Appendix A. The largest oxygen leak for oxide-free phosphorus vapour doping, inferred from recession and onset data

A.1 Model

A bare silicon specimen is doped from phosphorus vapour carried in argon at a total pressure P = 100 kPa and a temperature T₀ = 900 °C. The argon flow is Q = 0.005 mol/s, and a leak adds O₂ to it at a constant, unknown rate. Three series of readings are used to infer the present leak, the largest leak at which the surface stays free of oxide, and the parameters that set this limit, each with its standard error. Temperatures in formulas are absolute, R is the gas constant, and mole fractions are quoted in ppb (nanomoles per mole).

The results hold under the following premises.

(a) The gas is ideal and isothermal. O₂, SiO and phosphorus are dilute in the argon and diffuse independently, and the flow caused by the surface reaction is omitted.

(b) Phosphorus reacts with neither O₂ nor SiO, and these two do not react with each other in the gas. Solid Si and SiO₂ have unit activity.

(c) The specimen is small enough that the free stream keeps its inlet composition. It holds no SiO, and its O₂ pressure is p_O2 = xP, where x is the mole fraction.

(d) On bare silicon the reaction of active oxidation,

2Si(s) + O₂(g) → 2SiO(g),   (1)

is at equilibrium at the surface and lies so far to the right that the surface O₂ pressure is dropped against p_O2.

(e) Oxide appears as soon as its formation lowers the Gibbs energy.

The gas is taken to move along the surface at uniform speed, with diffusion normal to it. After a contact time t, the pressure of a species of diffusivity D at height z obeys ∂p/∂t = D ∂²p/∂z². With a surface value p_s and a free-stream value p_∞ the solution is

p = p_s + (p_∞ − p_s) erf[z/(2√(Dt))].

Its slope at z = 0 is (p_∞ − p_s)/ℓ, where ℓ = √(πDt) is the boundary-layer thickness, proportional to D^(1/2). The molar flux towards the surface is therefore k(p_∞ − p_s)/(RT), with the transfer coefficient k = D/ℓ = √(D/(πt)).

By (1), two SiO molecules leave for each O₂ that arrives. From here on p_s denotes the SiO pressure at the surface, and the balance reads

k_SiO p_s = 2 k_O2 p_O2.   (2)

Both species share the same t, so κ = k_SiO/k_O2 = √ρ, where ρ = D_SiO/D_O2. The value of p_s is thus the same at every point of the surface, as the solution above requires.

Let p* be the SiO pressure in equilibrium with both solids in

Si(s) + SiO₂(s) → 2SiO(g).   (3)

The reverse of (3) deposits oxide with the Gibbs energy change −2RT ln(p_s/p*). The direct route Si + O₂ → SiO₂ is the sum of that reverse reaction and (1), and by premise (d) it has the same Gibbs energy change. The surface therefore stays bare while p_s < p*, which by (2) means

p_O2 < ½ (D_SiO/D_O2)^(1/2) p*,  or  x < x_c = κp*/(2P).   (4)

Let ΔH be the standard enthalpy of (3) per mole of reaction as written, and take ΔH and ρ as independent of temperature. The equilibrium constant of (3) is proportional to p*², so the van 't Hoff equation gives d ln p*/dT = ΔH/(2RT²). Integration from T₀ yields

ln x_c(T) = ln x_c(T₀) − Θu,  with u = T₀/T − 1 and Θ = ΔH/(2RT₀).   (5)

Below the limit, each O₂ molecule removes two silicon atoms. In an exposure time t_e the surface recedes by

d = 2k_O2 P x t_e Ω/(RT),   (6)

where the molar volume of the solid is assumed to be Ω = 12 cm³/mol.

The five unknowns are the O₂ fraction x_L due to the leak, k_O2 at the position where the recession is read, p*(T₀), ΔH and ρ.

A.2 Data

The readings were made up for this exercise and are rounded as data are. The values inferred from them belong to the model. All stated errors are independent standard errors. Flows, times, pressures and metered fractions are treated as free of error, and so are the temperatures until the end of section A.4.

Series 1. At T₀ a metered O₂ fraction x_a is added to the stream, so that x = x_a + x_L. The recession d is read at a fixed position on the specimen after t_e = 36000 s, with an error σ_d = 0.5 nm.

x_a (ppb) | d (nm)
0 | 7.5
20 | 13.7
40 | 21.5
60 | 27.9
80 | 35.7

Series 2. At each of five temperatures, x_a is raised over an initially bare specimen until oxide appears, at x_a = x_t. The total O₂ fraction at onset scatters with a relative error ε = 0.03.

T (°C) | x_t (ppb)
860 | 22
880 | 54
900 | 123
920 | 225
940 | 430

Series 3. An amount N = 100 mol of argon passes through a bed of mixed Si and SiO₂ at T₀ and P and leaves it saturated with SiO. A cold trap collects all of this SiO, a mass m = 1.40 mg with an error σ_m = 0.06 mg. The mass of one SiO molecule is M = 44 amu.

A.3 Inversion

Equation (4) contains κ and p* as a product, so series 2 cannot separate them, and its readings omit the oxygen that the leak supplies. Series 1 provides the leak and series 3 provides p*. The three series are evaluated in order.

By (6), series 1 follows the straight line d = b(x_a + x_L), with b = 2k_O2 P t_e Ω/(RT₀). Let ⟨ ⟩ denote the mean over the five points of a series, and let S_xx = Σ(x_a − ⟨x_a⟩)². Least squares gives

b = Σ(x_a − ⟨x_a⟩)d/S_xx,  x_L = ⟨d⟩/b − ⟨x_a⟩.   (7)

The data yield b = 0.353 nm/ppb and x_L = 20.2 ppb, and from b follows k_O2 = 3.99 cm/s. The sum of squared residuals divided by σ_d² is 2.9, for three degrees of freedom. The expression for x_L does not contain Ω, so this assumed parameter affects k_O2 and none of the other four unknowns.

In series 2 the total fraction at onset is X_j = x_t,j + x_L, where j runs from 1 to 5. Put y_j = ln X_j, with fractions inside logarithms expressed in ppb. By (5) the points lie on the line Y(u) = y₀ − Θu, where y₀ = ln x_c(T₀). They have equal scatter ε and are given equal weight. With S_uu = Σ(u_j − ⟨u⟩)², define

β_j = (u_j − ⟨u⟩)/S_uu,  α_j = 1/5 − ⟨u⟩β_j.

The least-squares line is then

y₀ = Σα_j y_j,  Θ = −Σβ_j y_j,  Y(u) = Σ(α_j + uβ_j)y_j.   (8)

The data give x_c(T₀) = 140.5 ppb and Θ = 34.7, so that ΔH = 2RT₀Θ = 678 kJ/mol. The sum of squared residuals divided by ε² is 3.6, again for three degrees of freedom. The largest total fraction in series 1, 100.2 ppb, lies below x_c(T₀), so all five recession runs meet the condition under which (6) was derived.

In series 3 the SiO mole fraction of the saturated gas is m/(M N_A N), with N_A the Avogadro constant. Combining this with (4) at T₀ gives

p* = Pm/(M N_A N),  κ = 2x_c P/p*,  ρ = κ².   (9)

The results are p* = 0.0318 Pa, κ = 0.883 and ρ = 0.78. The thickness law enters this inversion in the step from κ to ρ. A thickness proportional to D^(1/3) would give κ = ρ^(2/3) and hence ρ = 0.83 from the same data, with x_c unchanged.

A.4 Propagation of errors

Errors are carried to first order. The symbol δ marks the error of a quantity and σ its standard error.

The leak. The coefficients of the depths in b sum to zero, while those in ⟨d⟩ are all equal. The errors of b and ⟨d⟩ are therefore uncorrelated, with variances σ_d²/S_xx and σ_d²/5. The first gives k_O2 the relative error σ_d/(b√S_xx) = 2.2%. Differentiating (7) and using ⟨d⟩/b = ⟨x_a⟩ + x_L gives

δx_L = [δ⟨d⟩ − (⟨x_a⟩ + x_L)δb]/b,

σ_L² = (σ_d/b)² [1/5 + (⟨x_a⟩ + x_L)²/S_xx].   (10)

Thus σ_L = 1.5 ppb. The second term in the bracket comes from extending the line to its intercept at d = 0.

The onset line. Each y_j has its own error e_j, of variance ε², and all five share the error of x_L:

δy_j = e_j + δx_L/X_j.

Inserting this in (8) gives

δY(u) = Σ(α_j + uβ_j)e_j + (A + uB)δx_L,   (11)

where A = Σα_j/X_j = 0.00991 ppb⁻¹ and B = Σβ_j/X_j = 0.308 ppb⁻¹. The e_j are independent of δx_L because they come from another series. Since Σβ_j = 0 and Σβ_j² = 1/S_uu, the variance is

σ_Y²(u) = ε²[1/5 + (u − ⟨u⟩)²/S_uu] + (A + uB)²σ_L².   (12)

At u = 0 this is the squared relative error of x_c(T₀). The onset scatter contributes 1.34% and the leak contributes 1.48%, which add in quadrature to σ_Y(0) = 2.00%. Averaging n repetitions of series 2 would divide the first term of (12) by n and leave the second as it is.

The coefficient of u in (11) is −δΘ, so

δΘ = −Σβ_j e_j − Bδx_L,  σ_Θ² = ε²/S_uu + B²σ_L².   (13)

This gives σ_Θ = 0.72 and an error of 2RT₀σ_Θ = 14 kJ/mol in ΔH. Because B is positive, an overestimated leak lowers the inferred enthalpy: it raises ln X_j most at the cold end, where X_j is smallest, and flattens the line.

The diffusivity ratio. By (9), ρ is proportional to (x_c/m)², and the total pressure cancels. The errors of x_c and m are independent, so

σ_ρ/ρ = 2[σ_Y²(0) + (σ_m/m)²]^(1/2) = 9.5%.   (14)

The factor 2 arises from inverting the square root in (4). The weighing supplies 82% of the variance of ρ. It does not enter x_c, which follows from series 1 and 2.

The margin. The further O₂ fraction that the process tolerates at T₀ is g = x_c − x_L. Its two terms are correlated, since the inferred x_c rises with the inferred x_L. Equation (11) with δx_c = x_c δY(0) gives

δg = x_c Σα_j e_j + (x_c A − 1)δx_L,

σ_g² = x_c² ε²(1/5 + ⟨u⟩²/S_uu) + (x_c A − 1)²σ_L².   (15)

Here x_c A − 1 = 0.39, so the error of the leak partly cancels. The margin is g = 120.3 ± 2.0 ppb. Its error is smaller than that of x_c itself, and smaller than the 3.2 ppb that would follow from treating x_c and x_L as independent.

A thermometer offset. Suppose that every true temperature exceeds its reading by τ. The value of x_L from (7) is unaffected. By (5), each y_j rises by (Θτ/T₀)(1 + u_j)², so y₀ rises by Θτ/T₀ times the factor Σα_j(1 + u_j)² = 1.0006. The inferred x_c(T₀) is then too high by 3.0% per kelvin of offset, and an offset of 0.67 K shifts it by one standard error. The same offset raises ln p* in series 3 by Θτ/T₀. It therefore cancels from κ and ρ, apart from the departure of that factor from 1.

A.5 Parameters and leak limit

With no thermometer offset, the inferred parameters are as follows.

Quantity | Value and standard error
Leak fraction x_L | 20.2 ± 1.5 ppb
Transfer coefficient k_O2 at T₀, at the position read in series 1 | 3.99 ± 0.09 cm/s
Equilibrium pressure p* at T₀ | 0.0318 ± 0.0014 Pa
Reaction enthalpy ΔH | 678 ± 14 kJ/mol
Diffusivity ratio ρ | 0.78 ± 0.07
Critical fraction x_c at T₀ | 140.5 ± 2.8 ppb

In the dilute stream an O₂ leak of molar rate L produces the fraction x = L/Q. The largest total leak for oxide-free doping at 900 °C is therefore

L_max = Qx_c = (Q/2P)(D_SiO/D_O2)^(1/2) p* = 0.703 ± 0.014 nmol/s.   (16)

The present leak is Qx_L = 0.101 ± 0.007 nmol/s, and it may grow by Qg = 0.602 ± 0.010 nmol/s before oxide forms. By (6), at the position read in series 1 the bare surface recedes during t_e by bx_L = 7.1 nm at the present leak and by bx_c = 50 nm at the limit.

Since x_c falls on cooling, the present leak also sets a lowest temperature T_m for a bare surface. The condition Y(u_m) = ln x_L gives

u_m = ln[x_c(T₀)/x_L]/Θ,  T_m = T₀/(1 + u_m).   (17)

Varying that condition gives Θδu_m = δY(u_m) − δx_L/x_L, and δT_m = −(T_m²/T₀)δu_m. With (11), the standard error of T_m is

σ_T = [T_m²/(ΘT₀)] {ε²[1/5 + (u_m − ⟨u⟩)²/S_uu] + (A + u_m B − 1/x_L)²σ_L²}^(1/2).   (18)

The result is T_m = 838.0 °C with a standard error of 1.4 K. It lies below the range of series 2 and rests on the premise that ΔH and ρ stay constant down to T_m. With the present leak, an initially bare surface in the model stays free of oxide above T_m and oxidises below it.

The steep fall of x_c on cooling brings it down to the present leak, x_L = 20.2 ppb, at T_m, as the plot of (5) against temperature shows for x_c(T₀) = 140.5 ppb and Θ = 34.7. The surface stays bare below this curve, which is fitted to the total onset fractions X_j of series 2 and extended beyond them to reach T_m. The metered fractions x_t lie lower than the X_j by x_L, a gap that on the logarithmic axis is widest at the cold end.

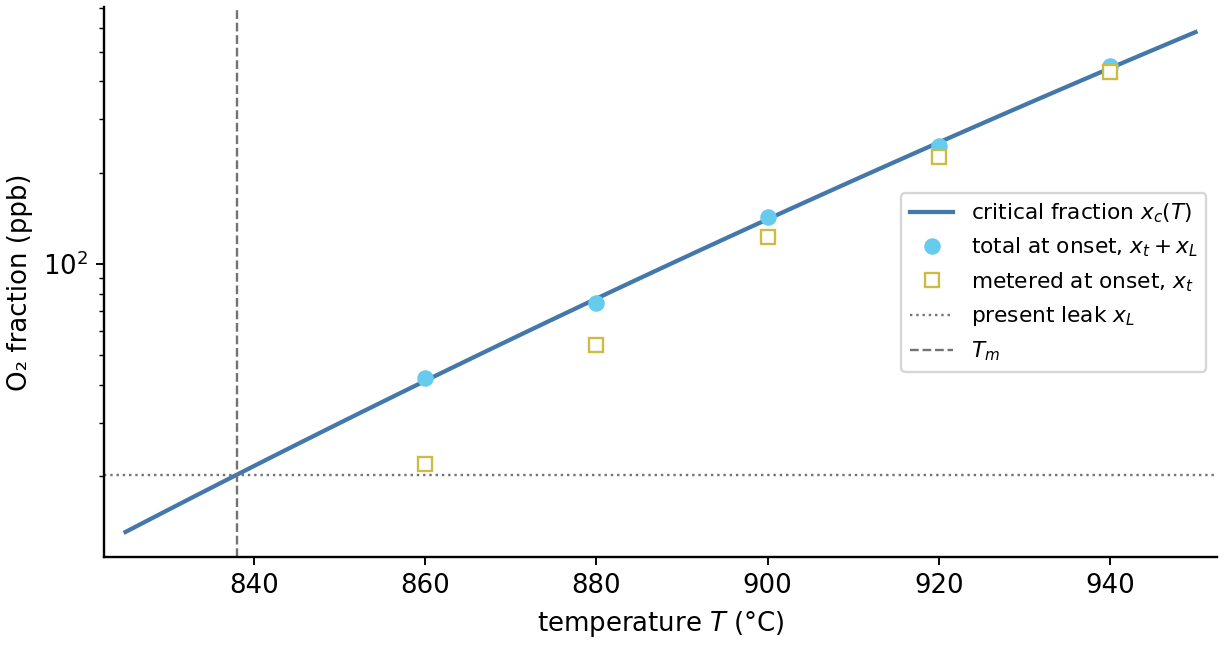

